# Reading diffusion length and generation rate from the mesh error of a dark current

Two runs of one device model on two meshes give two terminal currents. Their difference is a discretisation error, and the dual-weighted residual formula ties that error to the solution inside the device. Here the formula is turned round: the mesh error of a photodiode's dark current reveals parameters that the simulation log leaves out.

## The data

The model system is an n-type InGaAs absorber of thickness $W$ = 4000 nm in a reverse-biased photodiode. The log contains the dark current density on two uniform meshes of linear finite elements. The values are made for this exercise and rounded to five significant digits.

| Cells in the absorber | Dark current density (A/cm²) |
|---|---|
| 8 | 5.5492 × 10⁻⁹ |
| 16 | 5.5404 × 10⁻⁹ |

The rounding error of each value is at most $\delta$ = 5 × 10⁻¹⁴ A/cm². Wanted are the hole diffusion length $L$, the thermal generation rate $G$ and the current density $J$ free of mesh error.

The premises of the model are:

- The absorber is quasi-neutral and field-free, with constant coefficients and steady one-dimensional transport.
- Holes are generated at the net rate $(p_0-p)/\tau$, where $p_0$ is the equilibrium density and $\tau$ the lifetime. Thus $G=p_0/\tau$ and $L=\sqrt{D\tau}$, with hole diffusivity $D$.
- At the depletion edge $x=0$ the hole density is zero. At $x=W$ a blocking contact makes the hole flux zero.
- All dark current comes from this layer, and $J$ denotes its magnitude.
- Element integrals are exact, and the discrete equations are solved without algebraic error.

## The error formula

Write the device equations in weak form: $A(u)(v)=F(v)$ for every $v$ in a test space $V$. The Galerkin solution $u_h$ has the same boundary values as $u$ and satisfies the equation for every $v_h$ in a subspace $V_h\subset V$. Define the error and the residual by

$$e=u-u_h\in V,\qquad R(u_h)(v)=F(v)-A(u_h)(v).$$

Let $A$ and the current functional $I$ be twice continuously differentiable. Let the adjoint problem, linearised at $u_h$, have a solution $z\in V$:

$$A'(u_h)(v,z)=I'(u_h)(v)\quad\text{for all }v\in V.$$

Taylor expansion about $u_h$ gives

$$I(u)-I(u_h)=I'(u_h)(e)+r_I,$$

$$R(u_h)(z)=A(u)(z)-A(u_h)(z)=A'(u_h)(e,z)+r_A.$$

By the adjoint equation with $v=e$, the two linear terms are equal. Since $R(u_h)(z_h)=0$ for every $z_h\in V_h$, subtraction yields

$$\boxed{I(u)-I(u_h)=R(u_h)(z-z_h)+r_I-r_A}$$

If the second derivatives between $u_h$ and $u$ are bounded by $M_I$ and $M_A$ in a norm $\|\cdot\|$, then

$$|r_I-r_A|\le\tfrac12\left(M_I+M_A\|z\|\right)\|e\|^2 .$$

A one-dimensional example shows the sign. For $A(u)(v)=\int_0^1[u'v'+(u+bu^2)v]\,ds$ and a linear $I$, the remainder is $-b\int_0^1 e^2z\,ds$. For an affine $A$ and a linear $I$ it vanishes, and the residual term is the whole error.

## The absorber as a linear case

Put $s=x/W$, $u=1-p/p_0$ and $\kappa=W/L$. Hole continuity becomes

$$-u''+\kappa^2u=0,\qquad u(0)=1,\qquad u'(1)=0,$$

with the solution $u=\cosh[\kappa(1-s)]/\cosh\kappa$. The current density is

$$J=\frac{qDp_0}{W}\,j=\frac{qGW}{\kappa^2}\,j,\qquad j=-u'(0)=\kappa\tanh\kappa .$$

The weak form uses

$$a(u,v)=\int_0^1(u'v'+\kappa^2uv)\,ds,$$

and demands $a(u,v)=0$ for every $v$ with $v(0)=0$. Let $\varphi$ be the piecewise linear function that equals 1 at $s=0$ and 0 at all other nodes. Integration by parts gives $a(u,\varphi)=-u'(0)$, so the terminal current is the functional $I(u)=a(u,\varphi)$. The simulator is taken to evaluate the same functional, $j_h=a(u_h,\varphi)$.

The adjoint problem is $a(v,z)=a(v,\varphi)$ for every $v$ with $v(0)=0$. Because $a$ is symmetric and $a(v,u)=0$, its solution is $z=\varphi-u$. Choose $z_h=\varphi-u_h$, which lies in $V_h$. Then $z-z_h=-e$, and with $R(u_h)(v)=a(e,v)$ the formula becomes

$$j-j_h=R(u_h)(z-z_h)=-a(e,e).$$

The computed dark current is therefore too large on every mesh on which $u_h\ne u$.

This result also carries a warning for nonlinear devices. In the energy norm $\sqrt{a(e,e)}$, the residual term has the same order as the bound on the remainder. Before the remainder is dropped, a bound of higher order is needed, for instance through a weaker norm of $e$.

### Evaluating the weighted residual

Let $i_hu$ be the piecewise linear interpolant of $u$, and let $h$ be the cell width in units of $W$. On each cell $(u-i_hu)'$ has zero mean, so it is orthogonal to the derivative of every function in $V_h$. Hence $i_hu$ minimises the gradient part of the error, while $u_h$ minimises $a(e,e)$. This gives

$$\int_0^1[(u-i_hu)']^2ds\;\le\;a(e,e)\;\le\;\int_0^1[(u-i_hu)']^2ds+\kappa^2\int_0^1(u-i_hu)^2ds .$$

The last integral is $O(h^4)$. On a cell with midpoint $s_m$, the leading part of $(u-i_hu)'$ is $u''(s_m)(s-s_m)$, whose square integrates to $h^3u''(s_m)^2/12$. Summation over the cells and $u''=\kappa^2u$ give

$$j_h-j=\frac{h^2\kappa^4}{12}\int_0^1u^2ds+O(h^4)=\frac{h^2\kappa^3}{24}\left(\tanh\kappa+\frac{\kappa}{\cosh^2\kappa}\right)+O(h^4).$$

Division by $j=\kappa\tanh\kappa$ removes the unknown current scale:

$$\rho\equiv\frac{J_h-J}{J}=\frac{h^2}{24}f(\kappa)+O(h^4),\qquad f(\kappa)=\kappa^2(1+c),\qquad c=\frac{2\kappa}{\sinh2\kappa}.$$

## Inferring the parameters

Let $J_8$ and $J_{16}$ be the two logged values and $\Delta=J_8-J_{16}$. Halving $h$ divides the leading error by four, so $J_8-J=4(J_{16}-J)$. Therefore

$$J=\frac{4J_{16}-J_8}{3},\qquad \rho=\frac{4\Delta}{3J}\quad\text{for the mesh with }h=\tfrac18 .$$

The data give $J$ = 5.5375 × 10⁻⁹ A/cm² and $\rho$ = 0.00212.

The remaining equation is $f(\kappa)=24\cdot 8^2\rho$. It has one positive root if $f$ increases from zero without bound. The logarithmic slope is

$$S=\frac{d\ln f}{d\ln\kappa}=2+\frac{c\,(1-2\kappa\coth2\kappa)}{1+c}.$$

With $y=2\kappa$ this means

$$(1+c)S=2+3c-\frac{y^2\cosh y}{\sinh^2y}.$$

Compare the power series of $2\sinh^2y/y^2$ and $\cosh y$. The ratio of their coefficients of $y^{2m}$ is $4^{m+1}/[(2m+2)(2m+1)]$, which exceeds 1 for every $m\ge0$. The last fraction is thus smaller than 2, and $S>0$. Since $f$ runs from zero to infinity, the root is unique.

The root is $\kappa$ = 1.608. From it follow

$$L=\frac W\kappa,\qquad G=\frac{J\kappa}{qW\tanh\kappa},$$

that is, $L$ = 2487 nm and $G$ = 1.506 × 10¹⁴ cm⁻³ s⁻¹.

Which diffusion length belongs to a given mesh error? The plot shows the leading-order relative error $\rho$ on the mesh of 8 cells against $L$, with the absorber thickness fixed at $W$ = 4000 nm. The error falls steadily as $L$ grows, so the value $\rho$ = 0.212 percent obtained from the log meets the curve only once, at $L$ = 2487 nm.

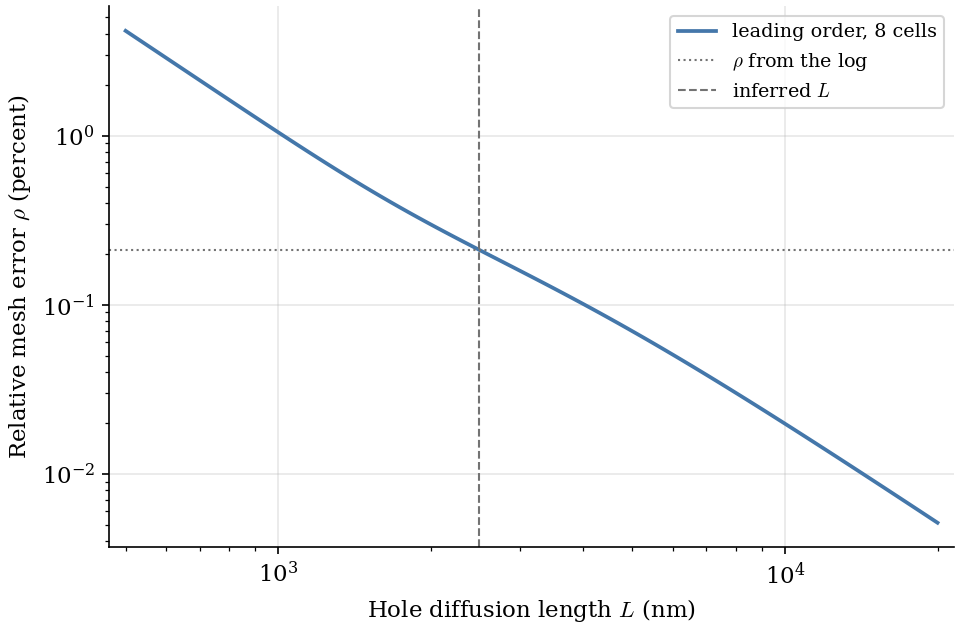

## How the data errors carry through

Let $\delta_8$ and $\delta_{16}$ be the errors of the two logged values. To first order,

$$\delta J=\frac{4\delta_{16}-\delta_8}{3},\qquad
\frac{\delta\rho}{\rho}=\frac{\delta_8-\delta_{16}}{\Delta}-\frac{\delta J}{J}=\frac{J_{16}\delta_8-J_8\delta_{16}}{\Delta\,J}.$$

The small difference $\Delta$ in the denominator amplifies the rounding error. For the diffusion length,

$$\frac{\delta L}{L}=-\frac{\delta\kappa}{\kappa}=-\frac1S\frac{\delta\rho}{\rho},\qquad
\left|\frac{\delta L}{L}\right|\le\frac{(J_8+J_{16})\,\delta}{S\,\Delta\,J}.$$

For the generation rate, the slope of $\ln(\kappa/\tanh\kappa)$ with respect to $\ln\kappa$ is $T=1-c$. Hence

$$\frac{\delta G}{G}=\frac{\delta J}{J}+\frac TS\frac{\delta\rho}{\rho}.$$

For the present data the coefficient of $\delta_8$ is positive and that of $\delta_{16}$ is negative. The largest value is reached at $\delta_8=\delta$ and $\delta_{16}=-\delta$:

$$\left|\frac{\delta G}{G}\right|\le\frac{\delta}{J}\left[\frac TS\,\frac{J_8+J_{16}}{\Delta}-\frac53\right].$$

With $S$ = 1.54 and $T$ = 0.742, the results and their first-order rounding bounds are:

| Quantity | Inferred value | Bound (percent) |
|---|---|---|
| $J$ | 5.5375 × 10⁻⁹ A/cm² | 0.0015 |
| $L$ | 2487 nm | 0.74 |
| $G$ | 1.506 × 10¹⁴ cm⁻³ s⁻¹ | 0.55 |

The errors of $L$ and $G$ are coupled. The pair of rounding errors that raises $G$ most also lowers $L$ most.

The bounds also guide the choice of meshes. To leading order in $h$, the bound on $L$ is $2\delta/(S\Delta)$, and $\Delta$ is proportional to $h^2$. Halving both cell widths at the same rounding thus makes the bound on $L$ four times as large. For finding $J$ the finer pair has the smaller $O(h^4)$ error, whereas for finding $L$ the mesh error is the signal.

## Checking the inversion

The inversion dropped terms of order $h^4$. Their effect follows from solving the finite element equations at the inferred $\kappa$. For a uniform mesh, the diagonal and off-diagonal entries of the element matrix are

$$\alpha=\frac1h+\frac{\kappa^2h}{3},\qquad \beta=-\frac1h+\frac{\kappa^2h}{6}.$$

An interior node has the diagonal entry $2\alpha$, the last node has $\alpha$, and neighbours are coupled by $\beta$. With $u_1$ the value at the first node after the depletion edge, the discrete current is $j_h=\alpha+\beta u_1$.

Scaled with the inferred $G$ and $L$, the solutions give 5.5492 × 10⁻⁹ A/cm² for 8 cells and 5.5404 × 10⁻⁹ A/cm² for 16 cells. Both agree with the log within the rounding error $\delta$.

When these unrounded currents are passed through the same inversion, $\kappa$ changes by 0.0080 percent. This is less than a twentieth of the rounding bound on $L$, so rounding sets the uncertainty here.

## Where the mesh error arises

The sum over cells also locates the error. To leading order, a cell of width $h$ contributes $h^3\kappa^4u^2/12$ to $j_h-j$. At the inferred $\kappa$, the half of the absorber next to the depletion edge supplies 74.4 percent of the error on a uniform mesh. Cells added there reduce the error of the dark current more than the same refinement of the other half.